# Phosphine decay in a laminar flow tube without radial mixing

The phosphine leaving a laminar flow tube has spent different times in the hot zone, depending on its distance from the axis. This page derives the surviving fraction for first-order decay in the gas, and then the error made when the same reading is analysed with a single residence time.

## Premises and conventions

The hot zone is a circular quartz tube of radius $R$ and length $L$, with axial coordinate $z$ from $0$ to $L$ and radial coordinate $r$ from $0$ to $R$.

1. **Flow.** The carrier gas enters the hot zone preheated, with a fully developed Poiseuille profile. Its temperature and density are uniform and constant throughout the zone.
2. **Dilution.** Phosphine is a trace component. Its decay changes neither the temperature nor the density nor the velocity of the gas.
3. **Inlet.** At $z=0$ the phosphine number density has the same value $n_0$ at every radius.
4. **Chemistry.** Phosphine decays homogeneously and irreversibly at the rate $kn$ per unit volume, where $n$ is its number density and $k$ its first-order rate constant. The walls are inert, and the decay stops at $z=L$.
5. **Transport.** The state is steady, and diffusion is set to zero in both the radial and the axial direction.

Let $U$ be the velocity averaged over the cross-section. The mean residence time is defined as

$$\tau=\frac{L}{U}.$$

The surviving fraction $S$ is the phosphine flow (molecules per unit time) through the plane $z=L$, divided by that through $z=0$. It is therefore an average weighted by the local velocity.

The exponential integrals are defined, for $a>0$ and positive integer $m$, by

$$E_m(a)=\int_1^\infty \frac{e^{-as}}{s^m}\,ds .$$

## Step 1: the velocity profile

The Poiseuille profile vanishes at the wall and has the form $u(r)=u_0(1-r^2/R^2)$. Its cross-sectional average is

$$U=\frac{1}{\pi R^2}\int_0^R u_0\left(1-\frac{r^2}{R^2}\right)2\pi r\,dr=\frac{u_0}{2}.$$

Hence $u_0=2U$, and

$$u(r)=2U\left(1-\frac{r^2}{R^2}\right).$$

The gas on the axis moves at twice the mean velocity.

## Step 2: decay along a streamline

With a diffusion coefficient $D$, the steady balance of phosphine in a volume element reads

$$u(r)\frac{\partial n}{\partial z}=D\left[\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2 n}{\partial z^2}\right]-kn .$$

Set $\rho=r/R$ and $\zeta=z/L$, and multiply by $\tau$:

$$2(1-\rho^2)\frac{\partial n}{\partial\zeta}=\frac{D\tau}{R^2}\,\frac1\rho\frac{\partial}{\partial\rho}\left(\rho\frac{\partial n}{\partial\rho}\right)+\frac{D\tau}{L^2}\frac{\partial^2 n}{\partial\zeta^2}-k\tau\,n .$$

The tube radius enters through $D\tau/R^2$, which falls as the tube is made wider at fixed $D$ and $\tau$. Premise 5 sets both diffusion terms to zero. Each streamline then obeys its own ordinary differential equation,

$$2(1-\rho^2)\frac{\partial n}{\partial\zeta}=-k\tau\,n .$$

With $n=n_0$ at $\zeta=0$, its solution at the outlet is

$$n(\rho,1)=n_0\exp\left[-\frac{k\tau}{2(1-\rho^2)}\right].$$

This equals $n_0e^{-kt}$ with the residence time of the streamline,

$$t(\rho)=\frac{L}{u}=\frac{\tau}{2(1-\rho^2)} .$$

The shortest residence time is $\tau/2$, on the axis. The residence time grows without bound towards the wall.

## Step 3: the flow average

The phosphine flow through a plane is the integral of $n\,u\,2\pi r\,dr$. At the inlet it is $n_0U\pi R^2$. Dividing the outlet flow by this value gives

$$S=\int_0^1 4\rho(1-\rho^2)\exp\left[-\frac{k\tau}{2(1-\rho^2)}\right]d\rho .$$

Substitute $w=1-\rho^2$, so that $dw=-2\rho\,d\rho$, and write $a=k\tau/2$:

$$S=2\int_0^1 w\,e^{-a/w}\,dw .$$

Now substitute $s=1/w$. Then $dw=-ds/s^2$, and the limits $w=0$ and $w=1$ become $s=\infty$ and $s=1$:

$$S=2\int_1^\infty\frac{e^{-as}}{s^3}\,ds .$$

By the definition of $E_3$,

$$\boxed{S=2E_3\left(\frac{k\tau}{2}\right)}$$

For evaluation, integration by parts gives $mE_{m+1}(a)=e^{-a}-aE_m(a)$. Using this with $m=2$ and then $m=1$ yields the equivalent form

$$S=(1-a)e^{-a}+a^2E_1(a).$$

## Step 4: what a plug-flow analysis does to $k$

A plug-flow analysis assigns the time $\tau$ to all the gas. From the same surviving fraction it extracts

$$k_{\rm pf}=-\frac{\ln S}{\tau}.$$

To compare $k_{\rm pf}$ with $k$, define

$$\kappa=k\tau,\qquad \theta=\frac t\tau=\frac1{2w},\qquad G(\kappa)=-\ln S(\kappa).$$

Then $k_{\rm pf}/k=G/\kappa$, and the flow average is

$$S(\kappa)=\int_0^1 2w\,e^{-\kappa\theta}\,dw .$$

For $\kappa>0$ the exponential suppresses every power of $\theta$ near the wall, so the integral may be differentiated under the integral sign. The first derivative of $G$ is

$$G'(\kappa)=\frac{1}{S}\int_0^1 2w\,\theta\,e^{-\kappa\theta}\,dw=\langle\theta\rangle_\kappa .$$

Here $\langle\cdot\rangle_\kappa$ is the average with the normalised weight $2we^{-\kappa\theta}/S$, which is the weight of the surviving phosphine. Because $2w\theta=1$, the integral is $\int_0^1e^{-a/w}dw=E_2(a)$, and

$$G'(\kappa)=\frac{E_2(a)}{2E_3(a)},\qquad a=\frac\kappa2 .$$

A second differentiation gives a negative variance,

$$G''(\kappa)=-\left(\langle\theta^2\rangle_\kappa-\langle\theta\rangle_\kappa^2\right)<0 .$$

The inequality is strict because $\theta$ varies over the cross-section. Thus $G'$ decreases strictly as $\kappa$ grows.

Its bounds follow from two facts:

- As $\kappa\to0$, both $E_2(a)\to1$ and $S\to1$, so $G'\to1$. Hence $G'<1$ for every $\kappa>0$.
- Since $\theta>1/2$ everywhere off the axis, $G'=\langle\theta\rangle_\kappa>1/2$.

With $G(0)=0$, integration of $1/2<G'<1$ from $0$ to $\kappa$ gives $\kappa/2<G<\kappa$. Therefore, for $k\tau>0$,

$$\boxed{\frac k2<k_{\rm pf}<k}$$

Plug-flow analysis underestimates the rate constant, by less than a factor of two. The cause is the selection expressed by $\langle\theta\rangle_\kappa$: the surviving phosphine is weighted towards the fast streamlines, so its mean residence time is shorter than $\tau$.

## Step 5: the effect on an activation energy

Suppose $k$ is measured at several temperatures with $\tau$ held fixed. Define the activation energy and its plug-flow counterpart by

$$E_{\rm a}=-k_{\rm B}\frac{d\ln k}{d(1/T)},\qquad E_{\rm pf}=-k_{\rm B}\frac{d\ln k_{\rm pf}}{d(1/T)} .$$

At fixed $\tau$, $k_{\rm pf}$ is proportional to $G$ and $k$ to $\kappa$. For $E_{\rm a}>0$ the chain rule gives

$$\frac{E_{\rm pf}}{E_{\rm a}}=\frac{d\ln G}{d\ln\kappa}=\frac{\kappa G'(\kappa)}{G(\kappa)}=\frac{a\,E_2(a)}{E_3(a)\,[-\ln(2E_3(a))]} .$$

Because $G'$ decreases strictly, $G(\kappa)=\int_0^\kappa G'(x)\,dx>\kappa G'(\kappa)$. The ratio is therefore below one: the plug-flow analysis also lowers the activation energy.

## Step 6: recovering $k$ from a reading

The derivative $dS/da=-2E_2(a)$ is negative for $a>0$. As $a$ runs from $0$ to infinity, $S$ falls continuously from $1$ to $0$. Each reading with $0<S<1$ thus fixes one value of $a$, the root of

$$2E_3(a)=S,$$

and the rate constant is $k=2a/\tau$.

## Numerical illustration: phosphine in a wide quartz tube

Consider a model tube with inert quartz walls, radius 5 cm and hot-zone length 15 cm. The mean velocity of the hot gas is 150 cm/s, and the mixed outlet stream carries a fraction 0.4 of the inlet phosphine flow. These are given data of the exercise.

**Residence time.** The mean residence time is $\tau=L/U=$ 0.100 s.

**Diffusion terms.** For an assumed diffusion coefficient of 1.5 cm²/s, the coefficients in Step 2 are $D\tau/R^2=$ 0.00600 and $D\tau/L^2=$ 6.67 × 10⁻⁴. The model replaces both by zero.

**Rate constant.** Solving $2E_3(a)=S$ gives $a=$ 0.5702, hence $k\tau=$ 1.140 and

$k=$ 11.4 s⁻¹.

**Plug-flow value.** The same reading gives $k_{\rm pf}=-\ln S/\tau=$ 9.16 s⁻¹.

The ratio is $k_{\rm pf}/k=$ 0.804, so the plug-flow value is too low by 19.6 percent. For a series of temperatures at this fixed $\tau$, the local ratio of activation energies at this reading is $E_{\rm pf}/E_{\rm a}=$ 0.903.

**Check.** Inserting the laminar $k$ into the radial integral of Step 3 returns $S=$ 0.400, the reading. Inserting it into the plug-flow law gives $e^{-k\tau}=$ 0.320, which lies below the reading.

At the same $k\tau$, more phosphine survives in laminar flow without radial mixing than in plug flow, as the two curves of $S$ against $k\tau$ show. The horizontal line marks the reading $S=$ 0.4, which the plug-flow curve reaches at $k\tau=$ 0.916 and the laminar curve only at $k\tau=$ 1.14. This horizontal gap is the underestimate of $k$ at fixed $\tau$, and it widens towards smaller surviving fractions.

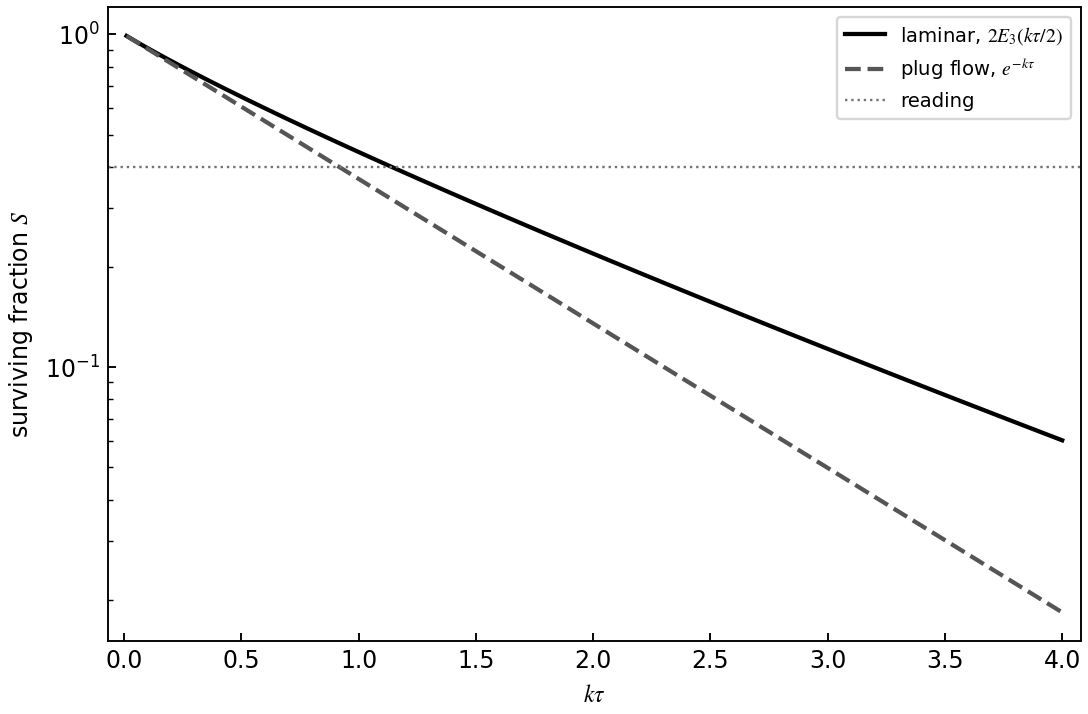

